# Cutting the imaging kernel at a finite radius: seven margin problems

**Conventions.** All lengths are measured at wafer scale, with the reduction ratio of the lens taken out. $\lambda$ is the vacuum wavelength, and $\mathrm{NA}=n\sin\theta$ includes the refractive index $n$ of the immersion liquid. The field is treated as a scalar, the mask as a thin transmission function $t(\mathbf x)$ with $|t|\le 1$, and the pupil as a uniformly transmitting disc without aberrations. Intensities are given in units of the clear-field intensity, which is the image intensity for $t=1$ everywhere. Two abbreviations are used throughout:

$$k=\frac{2\pi\,\mathrm{NA}}{\lambda},\qquad v=kR .$$

Here $R$ is the radius at which the kernel is cut. $J_0$ and $J_1$ are Bessel functions of the first kind.

## Margin 1. Beside "the image is a convolution"

**Problem.** Show that in the incoherent limit the image is linear in $T=|t|^2$, and find the kernel with its normalisation.

**Solution.** Let $U(\mathbf x')$ be the illuminating field at the mask and $a(\mathbf r)$ the amplitude response of the lens. The image amplitude is

$$A(\mathbf x)=\int a(\mathbf x-\mathbf x')\,t(\mathbf x')\,U(\mathbf x')\,d^2x' .$$

The incoherent limit means $\langle U(\mathbf x')U^*(\mathbf x'')\rangle\propto\delta(\mathbf x'-\mathbf x'')$. In $\langle|A|^2\rangle$ the delta function removes one of the two integrals, and the phase of $t$ drops out:

$$I(\mathbf x)=\int h(|\mathbf x-\mathbf x'|)\,T(\mathbf x')\,d^2x',\qquad h\propto|a|^2. \tag{1}$$

The pupil passes spatial frequencies up to $f_0=\mathrm{NA}/\lambda$. The angular integral gives $2\pi J_0$, and $\int_0^z sJ_0(s)\,ds=zJ_1(z)$ gives the radial one:

$$a(r)=\int_{|\mathbf f|<f_0}e^{2\pi i\mathbf f\cdot\mathbf r}\,d^2f
=2\pi\int_0^{f_0}J_0(2\pi fr)\,f\,df=\frac{f_0\,J_1(kr)}{r}.$$

The clear field has $T=1$ and $I=1$, so $h$ must integrate to 1 over the plane. By Parseval's theorem $\int|a|^2d^2r$ equals the area of the pupil disc, $\pi f_0^2$. Division by this area yields

$$h(r)=\frac{J_1^2(kr)}{\pi r^2}. \tag{2}$$

## Margin 2. Beside "the energy outside a circle"

**Problem.** The kernel is set to zero for $r>R$. Find the clear-field intensity $D$ that is lost, in closed form.

**Solution.** With $T=1$ in (1), the lost part is the integral of (2) over the outside of the circle. With $u=kr$,

$$D=\int_R^\infty h(r)\,2\pi r\,dr=2\int_v^\infty\frac{J_1^2(u)}{u}\,du .$$

The antiderivative follows from $J_0'=-J_1$ and $J_1'=J_0-J_1/u$:

$$\frac{d}{du}\left(J_0^2+J_1^2\right)=-2J_0J_1+2J_1\left(J_0-\frac{J_1}{u}\right)=-\frac{2J_1^2}{u}.$$

Both Bessel functions vanish at infinity, so

$$D=J_0^2(v)+J_1^2(v). \tag{3}$$

At $v=0$ this gives $D=1$, which confirms the normalisation of (2). Since the clear-field intensity is 1, $D$ is at once the lost intensity and the lost fraction.

## Margin 3. Beside "the clear field is the worst case"

**Problem.** (a) Bound the loss for an arbitrary mask. (b) The cut kernel is now divided by $1-D$, so that the clear field comes out right again. Does this remove the error for other masks?

**Solution.** (a) The lost intensity at a point is the integral of $hT$ over the region farther than $R$ from it. Because $h\ge0$ and $0\le T\le1$, it lies between 0 and $D$. The clear field reaches the upper bound.

The bound refers to the clear-field intensity and not to the local one. Take an opaque disc of radius $R$ in a clear surrounding. At its centre the full kernel gives $I=D$, while the cut kernel gives 0. The loss is then the whole local intensity.

(b) Let $T_\text{in}$ and $T_\text{out}$ be the averages of $T$ inside and outside the circle, each weighted with $h$. The full image is

$$I=(1-D)\,T_\text{in}+D\,T_\text{out}.$$

The cut and rescaled kernel gives $T_\text{in}$. The remaining error is

$$I-T_\text{in}=D\,(T_\text{out}-T_\text{in}). \tag{4}$$

It vanishes when the two averages agree, as they do in the clear field. For a clear disc of radius $R$ in an opaque surrounding it is $-D$, and for the opposite mask it is $+D$. Rescaling therefore removes the clear-field error, but the largest possible magnitude of the error over all masks stays at $D$.

## Margin 4. Beside "for large $R$ the loss becomes"

**Problem.** Each Bessel function in (3) oscillates. Find the leading behaviour of $D$ for $v\gg1$ and the first correction to it.

**Solution.** Put $\chi=v-\pi/4$. The standard large-argument expansions, up to relative order $1/v$, are

$$J_0\simeq\sqrt{\frac{2}{\pi v}}\left(\cos\chi+\frac{\sin\chi}{8v}\right),\qquad
J_1\simeq\sqrt{\frac{2}{\pi v}}\left(\sin\chi+\frac{3\cos\chi}{8v}\right).$$

In the sum of squares the leading terms give $\cos^2\chi+\sin^2\chi=1$, so the oscillation cancels at this order. The cross terms add up to

$$\left(\frac14+\frac34\right)\frac{\sin\chi\cos\chi}{v}=\frac{\sin2\chi}{2v}=-\frac{\cos2v}{2v},$$

where $2\chi=2v-\pi/2$ was used. Hence

$$D=\frac{2}{\pi v}\left[1-\frac{\cos2v}{2v}+O\!\left(\frac1{v^2}\right)\right]. \tag{5}$$

Inserting $v=2\pi\,\mathrm{NA}\,R/\lambda$ in the leading term gives the result:

$$\boxed{D\simeq\frac{\lambda}{\pi^2\,\mathrm{NA}\,R}}\qquad\left(R\gg\frac{\lambda}{\mathrm{NA}}\right). \tag{6}$$

One factor $\pi$ comes from the Bessel amplitude $2/(\pi v)$, the other from the $2\pi$ in $k$.

The step from the closed form (3) to the leading term of (5) is plotted here against $v=kR$, the only parameter on which $D$ depends. The closed form winds around the smooth curve $2/(\pi v)$, and its relative deviation from that curve shrinks as $v$ grows.

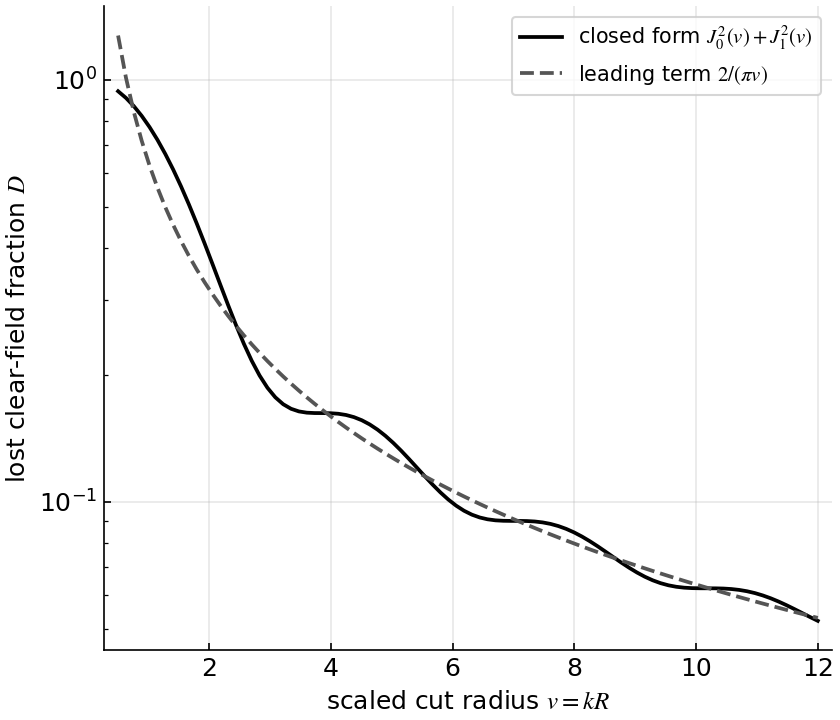

## Margin 5. Beside "the tail of the kernel"

**Problem.** Recover (6) from the tail of $h$ without the closed form (3). What goes wrong if the envelope of the rings is used in place of their mean?

**Solution.** For $kr\gg1$ the leading form of $J_1$ turns (2) into

$$h(r)\simeq\frac{2\sin^2(kr-\pi/4)}{\pi^2k\,r^3}.$$

Over one ring period $\sin^2$ has the mean $1/2$. The mean tail is therefore

$$\bar h(r)=\frac{1}{\pi^2k\,r^3},$$

and its integral over the outside is

$$\int_R^\infty\bar h\,2\pi r\,dr=\frac{2}{\pi k}\int_R^\infty\frac{dr}{r^2}=\frac{2}{\pi kR}.$$

This is the leading term of (5). The circumference $2\pi r$ takes one power from the decay $r^{-3}$, and the integration takes another, which leaves $1/R$.

The part left out by averaging must be shown to be of higher order. Since $2\sin^2(u-\pi/4)=1-\sin2u$, it is proportional to

$$\int_v^\infty\frac{\sin2u}{u^2}\,du=\frac{\cos2v}{2v^2}-\int_v^\infty\frac{\cos2u}{u^3}\,du .$$

Each term on the right has magnitude at most $1/(2v^2)$, so the sum is at most $1/v^2$. This is one order below $2/(\pi v)$. The corrections to the leading form of $J_1^2$ are of order $u^{-2}$, so after division by $u$ and integration they contribute at most at order $v^{-2}$.

The envelope replaces $\sin^2$ by 1 instead of $1/2$. It gives $4/(\pi kR)$, twice the correct loss.

## Margin 6. Beside "the range for a given error"

**Problem.** A fraction $\varepsilon$ of the clear-field intensity may be lost, with $0<\varepsilon\ll1$. Find the radius needed and the first correction to it. Does it pay to place the cut on a dark ring?

**Solution.** By Margin 2, $dD/dv=-2J_1^2/v\le0$, with equality for $v>0$ at the isolated zeros of $J_1$. So $D$ falls strictly from 1 to 0, and each $\varepsilon$ belongs to one radius $R_\varepsilon$. Setting $D=\varepsilon$ in (5) and multiplying by $v/\varepsilon$ gives

$$v=\frac{2}{\pi\varepsilon}\left[1-\frac{\cos2v}{2v}+O\!\left(\frac1{v^2}\right)\right]=\frac{2}{\pi\varepsilon}-\frac{\cos2v}{2}+O\!\left(\frac1v\right),$$

because $2/(\pi\varepsilon)=v\,[1+O(1/v)]$. Division by $k$ yields

$$R_\varepsilon=\frac{\lambda}{\pi^2\,\mathrm{NA}\,\varepsilon}-\frac{\lambda}{4\pi\,\mathrm{NA}}\cos(2kR_\varepsilon)+O\!\left(\frac{\lambda\varepsilon}{\mathrm{NA}}\right). \tag{7}$$

The first term grows as $1/\varepsilon$. The second stays bounded, so its relative weight vanishes as $\varepsilon\to0$. To leading order, half the error costs twice the radius and four times the area $\pi R_\varepsilon^2$ that has to be searched for neighbouring features.

A dark ring has $J_1(v)=0$. The expansion in Margin 4 then gives $\tan\chi\simeq-3/(8v)$, hence $\cos2v=-\sin2\chi\simeq3/(4v)$. The correction in (5) drops to order $1/v^2$, and the loss is $2/(\pi v)$ up to that relative order. The kernel vanishes at the cut, but the loss is still the one that (6) states. A dark ring brings no gain at leading order.

## Margin 7. Beside "an interaction range of one micrometre"

**Problem.** An ArF immersion system has $\lambda=$ 193 nm and $\mathrm{NA}=$ 1.35. The kernel is cut at $R=$ 1000 nm. Within the scalar, incoherent model, find the lost clear-field fraction and compare it with the closed form. Then find the radii for allowed fractions of 0.01 and 0.001.

**Solution.** The length scale is $\lambda/\mathrm{NA}=$ 143 nm, so $R$ is 6.99 times this scale, and $v=$ 43.9. The estimate (6) gives

$D\simeq$ 1.45 %.

The closed form (3) gives $D=$ 1.43 %. The estimate is higher by 1.1 % of the closed-form value. With the correction in (5) the result is 1.43 %.

Equation (4) translates this into an error for patterned masks. Suppose that the mask is clear within $R$ of the image point and opaque beyond. The cut and rescaled kernel predicts an intensity of 1, while the full kernel gives 0.9857.

For the required radii, the leading term of (7) is compared with the numerical solution of $J_0^2(v)+J_1^2(v)=\varepsilon$:

- For $\varepsilon=$ 0.01 the leading term gives 1.449 µm and the numerical solution 1.457 µm.
- For $\varepsilon=$ 0.001 the leading term gives 14.485 µm and the numerical solution 14.489 µm.

The amplitude of the oscillating term in (7) is $\lambda/(4\pi\,\mathrm{NA})=$ 11.4 nm for both. The ratio of the two numerical radii is 9.95, against a ratio of 10 between the allowed errors. The cut at 1000 nm thus misses the target of 0.01, and each further factor of ten in accuracy multiplies the radius by ten to leading order.